SOLUTION KEY
Consistency conditions for the nonlinear Poisson-Boltzmann atmosphere

QUESTION

A model of 1 mM MgSO₄ in water at 298 K consists of ions with charges +2e and −2e in a continuum of assumed relative permittivity 80. The assumed distance of closest approach of any two ion centres is a = 1 nm.

(i) One ion is charged from 0 to its full charge while all other ions are fully charged. Find the work done against its ionic atmosphere, with the potential of the atmosphere taken through third order in the charge of that ion.
(ii) State the consistency conditions that the atmosphere has to meet, and decide whether the linear and the nonlinear equation meet them.

CONVENTIONS

SI units are used. e is the elementary charge, k_B the Boltzmann constant, and ε the permittivity of the solvent, held fixed. ψ_j(r) is the mean potential at distance r from an ion j, and φ_j = eψ_j/(k_B T). Further:

 l = e²/(4πε k_B T), the Bjerrum length
 n = number density of the cations, equal to that of the anions
 z = 2
 κ² = 4πl · 2nz²
 x = r/a, t = κa, b = z²l/a
 y = zφ

A central ion of charge ζze, with 0 ≤ ζ ≤ 1, has the profile y_ζ(x). Primes denote d/dx. Works and energies are per ion in units of k_B T. The inputs give

 l = 0.701 nm, 1/κ = 4.85 nm, b = 2.80, t = 0.206.

The nonlinear equation and its boundary conditions are

 (1/x²)(x²y′)′ = t² sinh y, y′(1) = −ζb, y(∞) = 0. (1)

No ion centre of the bath lies at x < 1, so the bath potential is uniform there. The atmosphere therefore contributes at the central ion

 Y_ζ = y_ζ(1) − ζb. (2)

The charge element ze dζ is brought to the potential of the atmosphere, so the work asked for is

 w = ∫₀¹ Y_ζ dζ. (3)

PART A. AN ATTEMPT THAT IS WRONG

The following attempt contains a false step, and its answer is wrong.

Step A1. For the fully charged ion, the series solution of (1) through third order gives

 Y₁ = −bt/(1+t) − (b³t²/6) G(t),
 G(t) = (1+t)⁻⁴ ∫₁^∞ e^(−4t(x−1)) x⁻² dx.

Step A2. "The nonlinear equation keeps the whole Boltzmann exponential. It is therefore more exact than the linear equation in every respect. The linear equation gives symmetric pair distributions, so the nonlinear one does too."

Step A3. "Symmetry between an ion of charge ζze and one of charge ze means zφ_ζ = ζzφ₁. Hence y_ζ = ζy₁ and Y_ζ = ζY₁."

Step A4. "Equation (3) then gives w = ½Y₁, that is

 w = −bt/(2(1+t)) − (b³t²/12) G(t) = -0.2557."

Wrong answer: w = -0.2557 k_B T.

PART B. THE SYMPTOM

Put the claimed profile ½y₁ for the half-charged ion back into (1). Since y₁ solves (1), the left side is

 ½t² sinh y₁ = t² sinh(½y₁) cosh(½y₁).

Equation (1) demands t² sinh(½y₁). The two differ by the factor cosh(½y₁), which exceeds 1 wherever y₁ ≠ 0. The claimed profile is therefore no solution. At the contact value from Step A1, y₁(1) = b + Y₁ = 2.29, the factor is 1.73.

The same check on the linear equation, whose right side is t²y, gives the factor 1. Scaling with ζ is a property of the linear equation that the nonlinear one lacks.

PART C. THE FAULTY LINE

The fault is Step A2. Keeping more terms of the exponential changes how the assumed relation between potential and density is solved. It does not supply the symmetry that the relation itself may violate. Step A1 is correct, and Step A3 would follow if the symmetry held.

PART D. THE MENDED DERIVATION

D1. The work on one ion

Write y_ζ = ζb u/(1+t) + ζ³Y(x) + …, with u = e^(−t(x−1))/x. The function u solves the linear equation (1/x²)(x²u′)′ = t²u, with u(1) = 1 and u′(1) = −(1+t). The first term thus carries the whole boundary slope −ζb. There is no term in ζ², because sinh is odd. With sinh y = y + y³/6 + …, the third order of (1) is

 (1/x²)(x²Y′)′ − t²Y = (t²/6) b³u³/(1+t)³, Y′(1) = 0. (4)

Multiply (4) by x²u and integrate from 1 to ∞. Two integrations by parts turn the left side into the boundary term Y(1)u′(1) = −(1+t)Y(1). On the right, x²u⁴ = e^(−4t(x−1))/x². Hence

 Y(1) = −(b³t²/6) G(t). (5)

The first-order part of (2) is ζb/(1+t) − ζb = −ζbt/(1+t). Together,

 Y_ζ = −ζ bt/(1+t) − ζ³ (b³t²/6) G(t). (6)

The integral (3) gives a factor 1/2 for the first term and 1/4 for the second:

 w = −bt/(2(1+t)) − (b³t²/24) G(t) = -0.2476. (7)

This answers part (i). The attempt had put 1/2 in both places.

The two curves meet only at ζ = 0 and ζ = 1, and in between the straight line of the attempt lies below the cubic of (6). They show the third-order part of Y_ζ against the charge fraction ζ of the central ion, with the bath fully charged and b = 2.80 and t = 0.206 held fixed. The area between them is the amount by which the attempt makes w too negative.

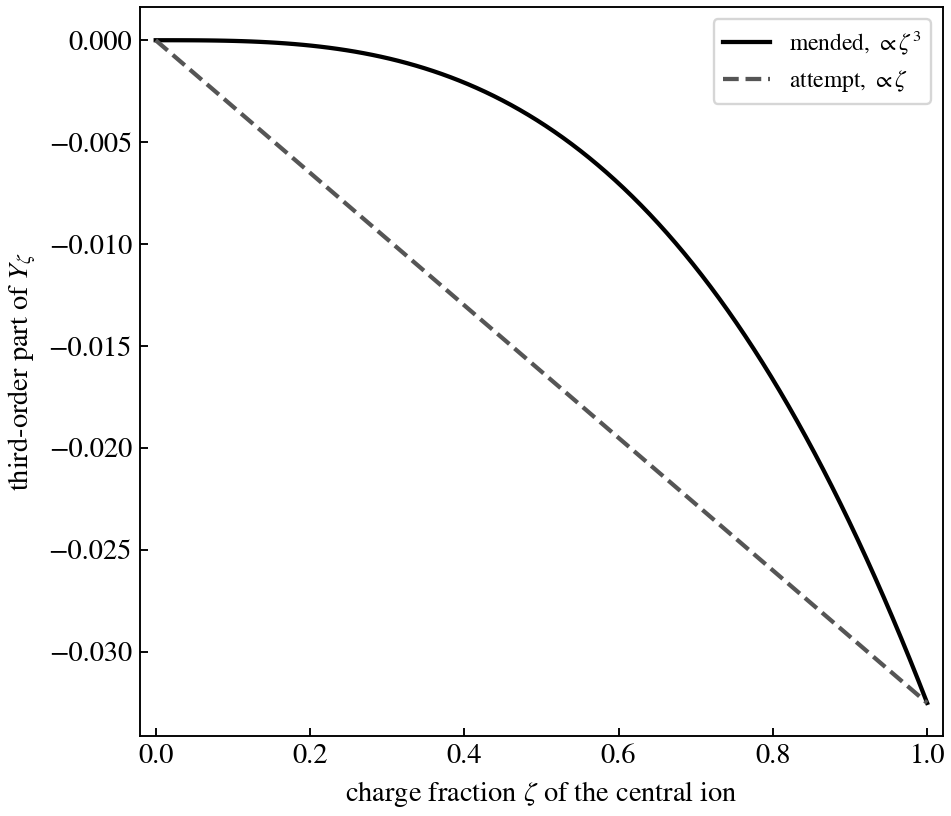

D2. First condition: symmetry of the pair distribution

For ions i and j in a common bath, the pair distribution function obeys g_ij(r) = g_ji(r), since both symbols refer to the same pair. The Poisson-Boltzmann closure sets g_ij = exp(−z_iφ_j). The closure is therefore consistent if

 z_iφ_j(r) = z_jφ_i(r). (8)

To test (8) for a general electrolyte, let ρ_k be the bath densities and S_m = Σ_k ρ_k z_k^m, with S₁ = 0 by neutrality. Expansion of the exponential gives

 ∇²φ = 4πl [S₂φ − ½S₃φ² + (1/6)S₄φ³ − …]. (9)

Treat the central charge z_j as variable in a fixed bath, and write φ_j = z_j f₁ + z_j² f₂ + z_j³ f₃ + …. With κ² = 4πlS₂, the orders of (9) are

 (∇² − κ²) f₁ = 0,
 (∇² − κ²) f₂ = −2πl S₃ f₁²,
 (∇² − κ²) f₃ = 4πl [(1/6)S₄ f₁³ − S₃ f₁f₂].

The functions f₁, f₂ and f₃ depend on the bath and on a, but not on z_j. Therefore

 z_iφ_j − z_jφ_i = z_i z_j [(z_j − z_i) f₂ + (z_j² − z_i²) f₃ + …]. (10)

The linear equation stops at f₁ and satisfies (8) for all charges. The nonlinear equation adds to z_iφ_j a second-order term z_i z_j² f₂, whose source is proportional to Σρz³. If this sum differs from zero, f₂ is not the zero function, and (8) fails at second order for z_i ≠ z_j.

In the MgSO₄ model S₃ = 0, so f₂ = 0. The third-order source is then (4πl/6)S₄f₁³, which is positive, so f₃ is not the zero function. For the two full ions z_j² = z_i², and the third-order term in (10) cancels. This cancellation extends to the full equation (1): reversing the sign of the central charge reverses φ, so φ₋ = −φ₊ and (8) holds for that pair. A check on the fully charged ions alone thus misses the defect. It appears as soon as one ion is partly charged while the others are fully charged, as in part (i).

For ζ = ½, equation (6) gives at contact

 y_½(1) − ½y₁(1) = (3/8)(b³t²/6) G(t) = 0.0122.

The two routes to the same pair distribution then differ by a factor of 1.012.

D3. Second condition: equality of the mixed charge derivatives

Let A be the Helmholtz energy at fixed temperature, volume and particle numbers, with hard cores that do not depend on charge. If q_i is the charge of an individual ion i, and ψ_i now denotes the mean potential that all other ions produce at it, then ∂A/∂q_i = ψ_i. Equality of the second derivatives of A requires

 ∂ψ_i/∂q_j = ∂ψ_j/∂q_i. (11)

The charging work then depends on the initial and final charges, not on the path.

To test (11) while keeping the solution neutral, divide the salt into groups A and B with number fractions p_A and p_B. Each group contains equally many cations and anions, with charges ±λ_A ze and ±λ_B ze. Define

 M₂ = p_Aλ_A² + p_Bλ_B², M₄ = p_Aλ_A⁴ + p_Bλ_B⁴, τ = t√M₂.

The right side of (1) becomes t²[p_Aλ_A sinh(λ_A y) + p_Bλ_B sinh(λ_B y)] = t²M₂y + t²M₄y³/6 + …. The steps that led to (6) now give, for an ion with charge fraction ζ,

 Y_ζ = −ζ bτ/(1+τ) − ζ³ (b³t²/6) M₄ G(τ). (12)

Let Y_A and Y_B be (12) at ζ = λ_A and ζ = λ_B. The work per ion has the differential p_A Y_A dλ_A + p_B Y_B dλ_B, so (11) takes the form

 p_A ∂Y_A/∂λ_B = p_B ∂Y_B/∂λ_A. (13)

The first term of (12) satisfies (13), because ∂τ/∂λ_B = t²p_Bλ_B/τ makes both sides proportional to p_A p_B λ_A λ_B with the same factor. The second term leaves the difference, left side minus right side,

 −(b³t⁴/6) p_A p_B λ_A λ_B (λ_A² − λ_B²) M₄ G′(τ)/τ, (14)

where G′ is the derivative of G. Both factors in the definition of G decrease with rising argument, so G′ < 0. The difference is nonzero whenever both groups are present and carry different nonzero charge fractions. The nonlinear equation thus violates (11) at third order even in the symmetric salt, while the linear equation satisfies it in this model.

D4. Debye and Güntelberg charging

Two paths lead from the uncharged to the fully charged solution.

Debye path: all charges grow together as λ. Here M₂ = λ², M₄ = λ⁴ and ζ = λ.

Güntelberg path: ions are charged one cation-anion pair after another, the two members together and far apart. When a fraction s of the salt is fully charged, M₂ = M₄ = s, and the next pair is taken from ζ = 0 to ζ = 1.

With the first term of (12) the Debye path gives −bt ∫₀¹ λ²/(1+λt) dλ. The Güntelberg path gives −(bt/2) ∫₀¹ √s/(1+t√s) ds, which becomes the same integral with s = λ². The common value is

 W₁ = −(b/t²)[ln(1+t) − t + t²/2] = -0.16696. (15)

With the second term of (12) the paths add

 Debye: D₃ = −(b³t²/6) ∫₀¹ λ⁷ G(λt) dλ = -0.00466,
 Güntelberg: H₃ = −(b³t²/12) ∫₀¹ λ³ G(λt) dλ = -0.00529. (16)

The difference is

 D₃ − H₃ = −(b³t²/6) ∫₀¹ (λ⁷ − ½λ³) G(λt) dλ. (17)

The weight λ⁷ − ½λ³ integrates to zero. It is negative below λ₀ = 2^(−1/4) and positive above. Subtracting the constant G(λ₀t) from G(λt) leaves (17) unchanged, and since G decreases, the integrand is then nowhere positive. Hence D₃ > H₃ for every t > 0. Because b can be varied at fixed t, this difference in the coefficient of b³ cannot be cancelled by higher powers of b for all b. The nonlinear equation therefore assigns no path-independent charging work to the solution.

PART E. SIZE OF THE ERROR

Subtracting (7) from the wrong answer gives

 w(wrong) − w(right) = −(b³t²/24) G(t) = −0.00813 k_B T,

or −20.1 J/mol. The attempt doubles the contribution of the third-order potential and makes the magnitude of the total work 3.3 % too large.

The path dependence of the whole charging process is a separate quantity:

 D₃ − H₃ = 6.30 × 10⁻⁴ k_B T per ion,

which is 14 % of the magnitude of D₃. These numbers belong to the model with the assumed permittivity and closest approach, and to the series of the potential through third order.

FINAL ANSWER

(i) w = −bt/(2(1+t)) − (b³t²/24)G(t) = -0.2476 k_B T.

(ii) The conditions are z_iφ_j = z_jφ_i and ∂ψ_i/∂q_j = ∂ψ_j/∂q_i. The linear equation meets both in this model. The nonlinear equation violates the first at second order if Σρz³ ≠ 0. In the symmetric salt it violates both at third order once ions of unequal charge magnitude are present, and Debye and Güntelberg charging then give different works.